Inferring the keep-out size of a via from the loss of straight tracks

Model

An intermediate metal level carries parallel tracks of pitch p = 80 nm. Vias of other nets pass through the level and obstruct them. The via centres are taken to form a homogeneous Poisson process of areal density n: they are placed independently of one another and of the track grid, and the regions they block may overlap. Each via is the centre of a keep-out rectangle, of total width d across the tracks and total length a along them, which the centre line of a wire must not enter.

A straight segment of centre line, of length l, is free if it meets no keep-out rectangle. A via blocks it when the via centre lies within d/2 of the line sideways and no more than a/2 beyond either end. The blocking positions therefore fill an area A = d(l + a). If nA₀ vias are dropped uniformly into a field of area A₀ that contains this region, all of them miss it with probability (1 − A/A₀)^(nA₀). The limit A₀ → ∞ at fixed n gives

P(l) = exp[−nd(l + a)].   (1)

For a = 0 this is exp(−ndl). For any a, a track that starts at a free point continues freely over a length l with probability P(l)/P(0) = exp(−ndl). Integration over l gives the mean free run Λ = 1/λ, where λ = nd is the loss rate per unit length.

The quantities n and d enter (1) through their product, so finding d requires a separate determination of n.

Data and problem

The following values are made for the exercise, in the form a layout calculation would yield them. At each of five lengths, M = 40000 test segments are examined, each in an independently drawn via pattern. The free fraction f is reported in steps of q = 0.001.

l (μm)     f
0.5     0.811
1.0     0.682
2.0     0.491
4.0     0.248
8.0     0.066

A separate pattern of area 5000 μm² contains N = 10000 vias, so n = 2.00 μm⁻². A Poisson count has variance equal to its mean, which gives σ_n/n = 1/√N = 1.0 %.

The task is to find d and a with their standard errors, and to predict the supply of straight tracks of length L = 20 μm. Throughout, errors are propagated to first order, and variances are evaluated at the observed values and then held fixed.

Errors of the readings

The number of free segments at one length is binomial, so f has variance f(1 − f)/M. Rounding is modelled as an independent error uniform between −q/2 and q/2, which adds q²/12. The transformation y = −ln f turns (1) into the straight line

y = λ(l + a).   (2)

Since δy = −δf/f, the variance of y is

σ_y² = (1 − f)/(Mf) + q²/(12f²).   (3)

The transformed data are:

l (μm)     y     σ_y
0.5     0.2095     0.0024
1.0     0.3827     0.0034
2.0     0.7113     0.0051
4.0     1.3943     0.0088
8.0     2.7181     0.0193

The five errors are independent, and each point receives the weight g = 1/σ_y².

Inversion

With sums running over the five points, define

G = Σg,   l₀ = Σgl/G,   T = Σg(l − l₀)².

Write the line as y = c + λ(l − l₀), where c = λ(l₀ + a), and minimise χ² = Σg[y − c − λ(l − l₀)]². Because Σg(l − l₀) = 0, the two normal equations separate:

c = Σgy/G,   λ = Σg(l − l₀)y/T.   (4)

Both estimates are linear in the y values, each of which has variance 1/g. Hence

Var c = Σg/G² = 1/G,
Var λ = Σg(l − l₀)²/T² = 1/T,
Cov(c, λ) = Σg(l − l₀)/(GT) = 0.   (5)

The data give G = 3.06 × 10⁵, l₀ = 1.038 μm and T = 3.28 × 10⁵ μm², and then

c = 0.3918 ± 0.0018,
λ = (0.3361 ± 0.0017) μm⁻¹.

The minimum is χ² = 3.2. For five points, two parameters and Gaussian errors, χ² has mean 3 and standard deviation √6, so the readings are consistent with (1). The mean free run is Λ = 2.98 μm, and the keep-out dimensions follow from

d = λ/n,   a = c/λ − l₀.   (6)

Propagation to the keep-out dimensions

Differentiating (6) and using c/λ = l₀ + a gives

δd = δλ/n − d δn/n,
δa = [δc − (l₀ + a)δλ]/λ.

The errors δc, δλ and δn are mutually uncorrelated. Squaring and averaging with (5) yields

σ_d² = 1/(n²T) + d²/N,
σ_a² = [1/G + (l₀ + a)²/T]/λ²,
Cov(d, a) = −(l₀ + a)/(nλT).   (7)

The inferred dimensions are

d = (168.0 ± 1.9) nm,
a = (127 ± 8) nm.

Their correlation coefficient is −0.34. It is negative because a steeper line through the point (l₀, c) raises d and moves the intercept on the length axis, l = −a, towards the origin. A strip of width d at a random position covers on average d/p track centres, so each via obstructs 2.10 tracks on average.

The slope contributes 0.87 nm to σ_d and the via count contributes 1.7 nm, the two adding in quadrature. The count is the larger source, and more test segments cannot bring σ_d below d/√N. The density does not appear in a or in σ_a.

For a geometric reading, suppose that the vias are squares of side v and that a wire of width w, ending flush with its segment, must stay outside the via square enlarged by a clearance s on every side. Then a = v + 2s and d = v + 2s + w. The data cannot separate v from s, but they give the wire width:

w = d − a,   σ_w² = σ_d² + σ_a² − 2 Cov(d, a).

The result, w = (41 ± 9) nm, agrees with half the pitch within one standard error.

Effect of omitting the end length

A fit of the one-parameter law exp(−ndl) gives the slope λ′ = Σgly/Σgl². The residuals r = y − λ(l + a) of the full fit obey Σglr = 0 by the normal equations, so

λ′ = λ(1 + a Σgl/Σgl²).   (8)

The inferred width would be λ′/n = 178.4 nm, higher than d by 5.5 times σ_d. This fit has χ² = 283 against an expected value of 4, so the data reject a = 0.

The five readings fall steadily with l when plotted as the apparent width y/(nl) at n = 2.00 μm⁻², whereas a = 0 would require a constant. They follow the curve d(1 + a/l) of the full fit, with a = 127 nm, which approaches d = 168.0 nm for long segments. The one-parameter value of 178.4 nm lies below the readings at the shortest lengths and above those at the longest.

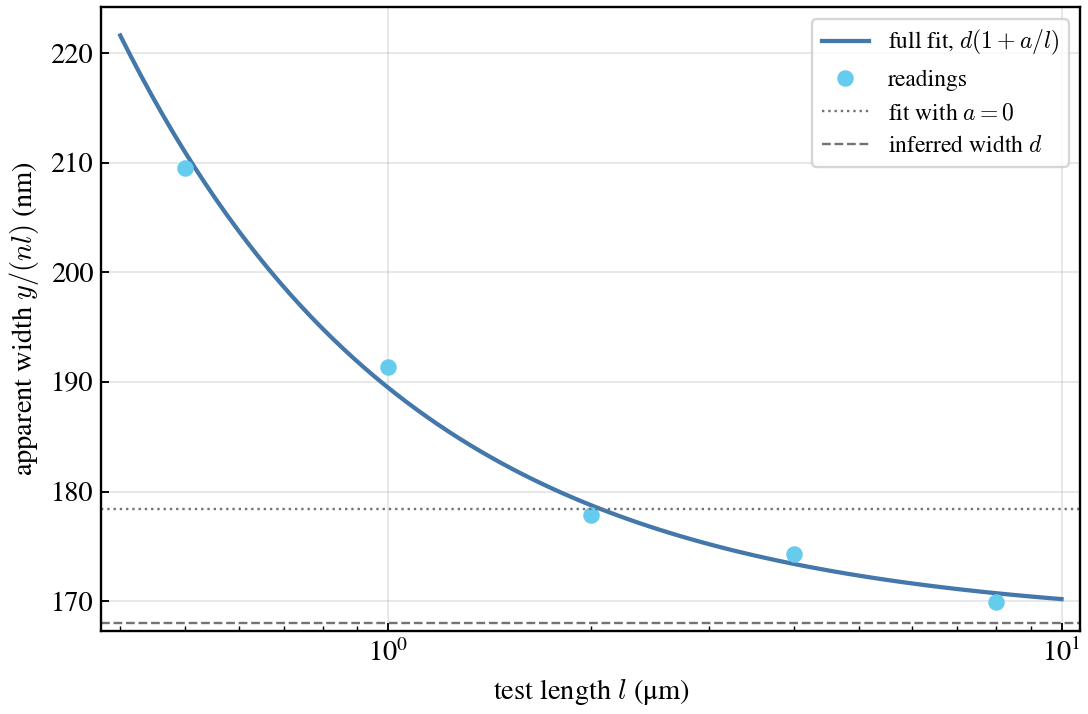

Choice of test length

Suppose that a is known, that all M trials are made at one length, and that the fraction is not rounded. Then λ = y/(l + a), and (3) with f = exp(−y) gives

(σ_λ/λ)² = [exp(y) − 1]/(My²).

This diverges for y → 0, where few segments are blocked, and for y → ∞, where few are free. Its derivative vanishes at the positive root of y = 2[1 − exp(−y)], which is y = 1.594. For the inferred parameters the best test length is l = y/λ − a = 4.6 μm.

Supply of straight tracks

At any length l the fitted exponent c + λ(l − l₀) has variance 1/G + (l − l₀)²/T. Since δP/P = −δy,

σ_P/P = [1/G + (l − l₀)²/T]^(1/2).   (9)

The error of n does not enter, because the prediction is made at the density at which λ was fitted. Half of the tracks are free at the length l_h = (ln 2)/λ − a. Its error is the error of the exponent at that length divided by λ, which gives l_h = (1.935 ± 0.007) μm.

At L = 20 μm the free probability is P = 0.00115, with a relative standard error of 3.3 %. Neighbouring tracks share blocking vias, since d > p, but expectation values add whether or not the events are independent. The mean number of free tracks per unit width is therefore P/p. A level drawn at a pitch of 80 nm thus offers on average one straight track of length L per 69 μm of width.

If the whole via pattern is scaled by a factor κ, then n → n/κ², d → κd and a → κa, and (1) becomes exp[−nd(l/κ + a)] in terms of the original parameters. The lengths Λ and l_h both scale by κ. Under a shrink, κ < 1, the probability that a wire of fixed length finds its track free falls exponentially in 1/κ.